Question: What are the limits of Todorov's two-body Coulomb spectrum, and where does pionic nitrogen sit?

For two particles of masses m₁ and m₂ with total centre-of-mass energy w, Todorov introduces an effective particle of mass and energy

m_w = m₁m₂/w,   ε_w = (w² − m₁² − m₂²)/(2w),   (1)

which for Coulomb attraction obeys

[p² + m_w² − (ε_w + Zα/r)²]ψ = 0.   (2)

The unknown w sits in both the mass and the energy. How do I get the eikonal Coulomb spectrum out of this? What does it become for weak and strong coupling, for high quantum numbers, and for very unequal or equal masses, and where are the crossovers? For the 5g → 4f line of pionic nitrogen, how far is it from the Klein–Gordon result with a reduced mass?

Answer

Set ħ = c = 1 and p = −i∇, with α the fine-structure constant. I take (2) as the definition of the model: two spinless point charges −e and +Ze, with no interaction besides the one written. Every expansion below is an expansion of the solution of (2). With l the orbital quantum number, abbreviate

a = Zα,   L = l + 1/2,   M = m₁ + m₂,   μ = m₁m₂/M,   ν = μ/M,   x = m₁/m₂.

The binding energy is B = M − w, positive for a bound state.

1. The spectrum

Two free particles with opposite momenta of size b have w = √(m₁² + b²) + √(m₂² + b²). Solving for b² and comparing with (1) gives

b² = [(w² − m₁² − m₂²)² − 4m₁²m₂²]/(4w²) = ε_w² − m_w².

The effective particle is therefore on its own mass shell, with the true centre-of-mass momentum. The ratio

f = ε_w/m_w = (w² − m₁² − m₂²)/(2m₁m₂)   (3)

is, for free particles, the scalar product of the two four-momenta divided by m₁m₂. That is the Lorentz factor of one particle in the rest frame of the other.

For a bound state put κ² = −b² > 0 and write ψ as u(r)/r times a spherical harmonic. Equation (2) becomes

u″ = [κ² − 2ε_w a/r + (s² − 1/4)/r²]u,   s = √(L² − a²).

Near the origin u behaves as r^(1/2 ± s). I require a < L and choose the less singular solution, with the plus sign. Substituting u = r^(1/2 + s) exp(−κr) F(y), with y = 2κr, gives Kummer's equation

yF″ + (2s + 1 − y)F′ − (s + 1/2 − ε_w a/κ)F = 0.

For u to decay, F must be a polynomial, of degree k = 0, 1, 2, … This fixes ε_w a/κ = k + 1/2 + s. With n = k + l + 1, call this number N:

N = k + 1/2 + s = n − δ,   δ = L − √(L² − a²).   (4)

Now define ξ = a/N, so that κ = ξε_w. Then m_w² = ε_w² + κ² = ε_w²(1 + ξ²), and ε_w is positive because κ is. The quantisation condition thus fixes the ratio f, and (3) is linear in w²:

w² = m₁² + m₂² + 2m₁m₂f,   f = (1 + ξ²)^(−1/2) = [1 + (Zα)²/(n − δ)²]^(−1/2).   (5)

This is the spectrum you asked for.

2. Dimensional analysis

The coupling a is a pure number, so the masses supply the energy scale. Since (5) is symmetric in the masses, B/μ can depend on them through ν alone, and 0 < ν ≤ 1/4. With g = 1 − f, equation (5) reads w² = M²(1 − 2νg), whence

B = 2μg/[1 + √(1 − 2νg)] = μg[1 + νg/2 + ν²g²/2 + …].   (6)

The problem separates into a scale μ, a mass parameter ν, and one dynamical parameter ξ that contains a, n and l.

Lengths scale inversely with mass. A nodeless state (k = 0) has u = r^N exp(−κr), which peaks at

r₀ = N/κ = N²/(ε_w a).   (7)

As a → 0 we have N → n and ε_w → μ, so r₀ tends to n²/(μa).

The Klein–Gordon equation for a particle of mass μ in a fixed Coulomb field is (2) with m_w replaced by μ and ε_w by the particle's energy. The steps of section 1 give it the binding energy μg. The factor multiplying μg in (6) is therefore the whole difference between the two treatments, and I call its excess over 1 the two-body recoil. Because 0 < g < 1 and ν ≤ 1/4,

1 < B/(μg) < 4 − 2√2 = 1.17.

So at no mass ratio or allowed coupling does the two-body recoil overtake the main term.

3. Small and large ξ

For ξ ≪ 1, g = ξ²/2 − 3ξ⁴/8 + …, and (6) gives

B = (μξ²/2)[1 − (3 − ν)ξ²/4 + O(ξ⁴)].   (8)

For ξ ≫ 1, f = 1/ξ + O(ξ⁻³). With w₀ = √(m₁² + m₂²),

w = w₀ + m₁m₂/(w₀ξ) + O(ξ⁻²).

The binding energy grows quadratically at first and then saturates below M − w₀. The crossover is at ξ = 1, where κ = ε_w and f = 1/√2.

Compared with the reduced-mass Klein–Gordon result B/μ = g, the binding energy (6) for equal masses is almost the same at small ξ and pulls away around the crossover, saturating at 1.17 instead of 1. The figure shows both against ξ, and every other mass ratio lies between them. The 4f state of pionic nitrogen (section 8) sits at ξ = 0.0128, deep in the quadratic regime.

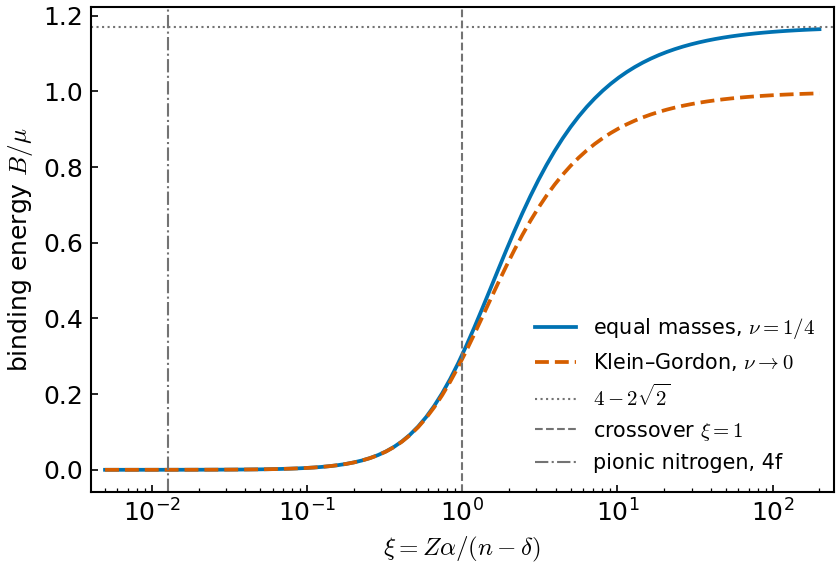

Not every state gets there. As a rises, N falls, so ξ increases up to its value at a = L, which is (2l + 1)/(2k + 1). The region ξ > 1 is thus open to states with k < l and closed to the others. For k = 0 and l ≥ 1, solving a = 1/2 + √(L² − a²) puts the crossover at

a* = [1 + √(8L² − 1)]/4,   (9)

which approaches L/√2 at large L.

4. Weak coupling

For a ≪ L, δ = a²/(2L) + O(a⁴), and so ξ² = (a²/n²)[1 + a²/(nL) + O(a⁴)]. Inserting this in (8),

B = (μa²/2n²){1 + (a²/n²)[n/L − 3/4 + ν/4] + O(a⁴)}.   (10)

The prefactor μa²/(2n²) is the Bohr energy with the reduced mass. The part n/L − 3/4 is the relativistic correction, which splits levels of different l. The part ν/4 is the two-body recoil. It adds μνa⁴/(8n⁴) to the binding whatever l is, so it drops out of the fine-structure intervals at this order.

Since n > L, we have n/L − 3/4 > 1/4. The recoil term in (10) is therefore less than ν times the relativistic term. Both scale as a⁴, so changing the coupling produces no crossover between them at this order. Together they make a relative correction smaller than a²/(nL), which stays below 1 throughout a < L.

5. The largest coupling, a → L

Here s ≈ √(2L(L − a)) is the small quantity. Write h = k + 1/2, so that N = h + s and a² = L² − s². Expanding f = N/√(N² + a²),

f = h/√(h² + L²) + L²s/(h² + L²)^(3/2) + O(s²).   (11)

The level arrives at a finite energy, with w above w₀, but its slope dw/da diverges as (L − a)^(−1/2). For a > L the exponents at the origin are 1/2 ± i√(a² − L²). The two solutions are then equally singular, and our boundary condition selects neither.

The end point a = L contains no mass, so recoil does not move it. For l = 0 it corresponds to Z = 68.5.

6. High quantum numbers

If n → ∞ at fixed l and a, then ξ → 0 even when a is close to L. Equation (8) applies and gives

B = (μa²/2n²)[1 + 2δ/n + O(n⁻²)].

This is a Rydberg series with a quantum defect δ that is independent of n and of the masses. The ratio 2δ/n is below 2L/n, so the Bohr form is recovered for n ≫ L at any allowed coupling.

If instead L → ∞ with k = 0 and v = a/L < 1 fixed, use N² + a² = L² + s + 1/4 and s = L√(1 − v²) to find

f = (1/2 + s)/√(L² + s + 1/4) = √(1 − v²) + v²/(2L) + O(L⁻²).

In this limit ξ tends to v/√(1 − v²), which is nonzero for v > 0. The correction equals the leading term when s = v²/2. For large L this happens at s ≈ 1/2, or L − a ≈ 1/(8L), and closer to the end point than that the expansion to use is (11).

7. The mass ratio

The quantity f contains no mass, so the following expansions hold at every allowed coupling. For x ≪ 1, expand w = m₂√(1 + 2fx + x²):

B = m₁(1 − f)[1 − x(1 + f)/2 + x²f(1 + f)/2 + O(x³)].   (12)

The leading term is the Klein–Gordon binding energy of particle 1 in a fixed field. As f → 1 the bracket becomes 1 − x + x² − …, which is the expansion of μ/m₁. As f → 0 its first correction is −x/2, half of what the reduced mass would give. For x ≫ 1, exchange the two masses and replace x by 1/x.

The two regimes meet at x = 1, where ν has its maximum. With Δ = (m₁ − m₂)/M we have ν = (1 − Δ²)/4 and

w = M√((1 + f)/2) · [1 + Δ²(1 − f)/(2(1 + f)) + O(Δ⁴)].

At fixed M, a small mass difference thus enters in second order.

When a and x are both small, (10) becomes

B = (m₁a²/2n²)[1 − x + (a²/n²)(n/L − 3/4) + O(x², xa², a⁴)].

The motion of the heavy partner weakens the binding and relativity strengthens it. These two corrections have a crossover, and cancel, at x ≈ (a²/n²)(n/L − 3/4).

8. The 5g → 4f line

Take a model of pionic nitrogen with Z = 7, a nuclear mass m₂ = 14 amu and an assumed round pion mass m₁ = 140 MeV. All numbers below, with all their digits, belong to this model. Its parameters are

a = 0.0511,   x = 0.0107,   ν = 0.0105,   μ = 138.51 MeV.

Both states are nodeless, and I label them by n. Equations (4) to (7) give:

4f (n = 4, l = 3):   δ = 3.73 × 10⁻⁴,   ξ = 0.0128,   B = 11.295 keV,   r₀ = 446 fm

5g (n = 5, l = 4):   δ = 2.90 × 10⁻⁴,   ξ = 0.0102,   B = 7.2288 keV,   r₀ = 697 fm

The crossovers (9) lie at a* = 2.71 for 4f and 3.42 for 5g, and the end points at 7/2 and 9/2. The coupling is less than a fiftieth of either crossover value, so this is the regime of section 4.

By (10), the level spacing E = w₅ − w₄ is

E = E_R[1 + Ca² + (νa²/4)(1/4² + 1/5²) + O(a⁴)],

where E_R = (μa²/2)(1/4² − 1/5²) and

C = [(11/28)/4⁴ − (13/36)/5⁴]/(1/4² − 1/5²) = 0.04253.

The photon energy ω is smaller than E, because the atom takes up the photon's momentum. For an atom initially at rest, w₅ = ω + √(w₄² + ω²). Solving this and using (5),

ω = (w₅² − w₄²)/(2w₅) = m₁m₂(f₅ − f₄)/w₅.   (13)

The photon energy is the effective mass of the initial state times the change in f. Equivalently ω = E − E²/(2w₅), so this emission recoil is −E_R(νa²/4)(1/4² − 1/5²) at leading order. Adding it to the expansion of E,

ω = E_R[1 + Ca² + νa²/50 + O(a⁴)].   (14)

Starting from the fixed-nucleus Bohr value E₀ = E_R m₁/μ, the contributions are:

Bohr value E₀:   4109.67328 eV
Reduced mass, E_R − E₀:   -43.65055 eV
Relativistic term, E_R Ca²:   0.45117 eV
Two-body recoil:   0.00286 eV
Emission recoil:   -0.00063 eV
Remainder of (13) beyond (14):   0.00006 eV
Photon energy ω from (13):   4066.47620 eV

Each correction is smaller in size than the one before it. The level spacing exceeds the reduced-mass Klein–Gordon value μ(f₅ − f₄) by 2.86 meV, a fraction 7.03 × 10⁻⁷ of the spacing, which answers your last question.

To rescale to another pion mass, differentiate (13) at fixed f₄ and f₅:

∂ln ω/∂ln m₁ = m₂(m₂ + m₁f₅)/w₅² = 0.9894,

∂ln ω/∂ln m₂ = m₁(m₁ + m₂f₅)/w₅² = 0.0106.

The two exponents add to 1, as dimensional analysis requires.

9. Scaling the line with Z

For small a and x, (14) gives ω/E₀ − 1 ≈ −x + Ca². Assume a family of model atoms with the same m₁ and with m₂ proportional to Z, so that x = 7x_N/Z, where x_N is the nitrogen value. The first term then falls as 1/Z while the second grows as Z². They cancel at

Z* = [7x_N/(Cα²)]^(1/3) = 32.14,

and solving ω = E₀ with the full formula (13) gives 32.09. On the two sides of this crossover, ω/E₀ − 1 takes these values:

Z = 7:   −1.05 % from (13),   −1.06 % from −x + Ca²
Z = 20:   −0.284 % from (13),   −0.285 % from −x + Ca²
Z = 50:   0.420 % from (13),   0.416 % from −x + Ca²
Z = 83:   1.50 % from (13),   1.47 % from −x + Ca²

Even at Z = 83 the 4f state has ξ = 0.153, so the family stays below the relativistic crossover ξ = 1 while passing through Z*. Nitrogen lies below Z*, and its reduced-mass shift outweighs the relativistic one by a factor of 97.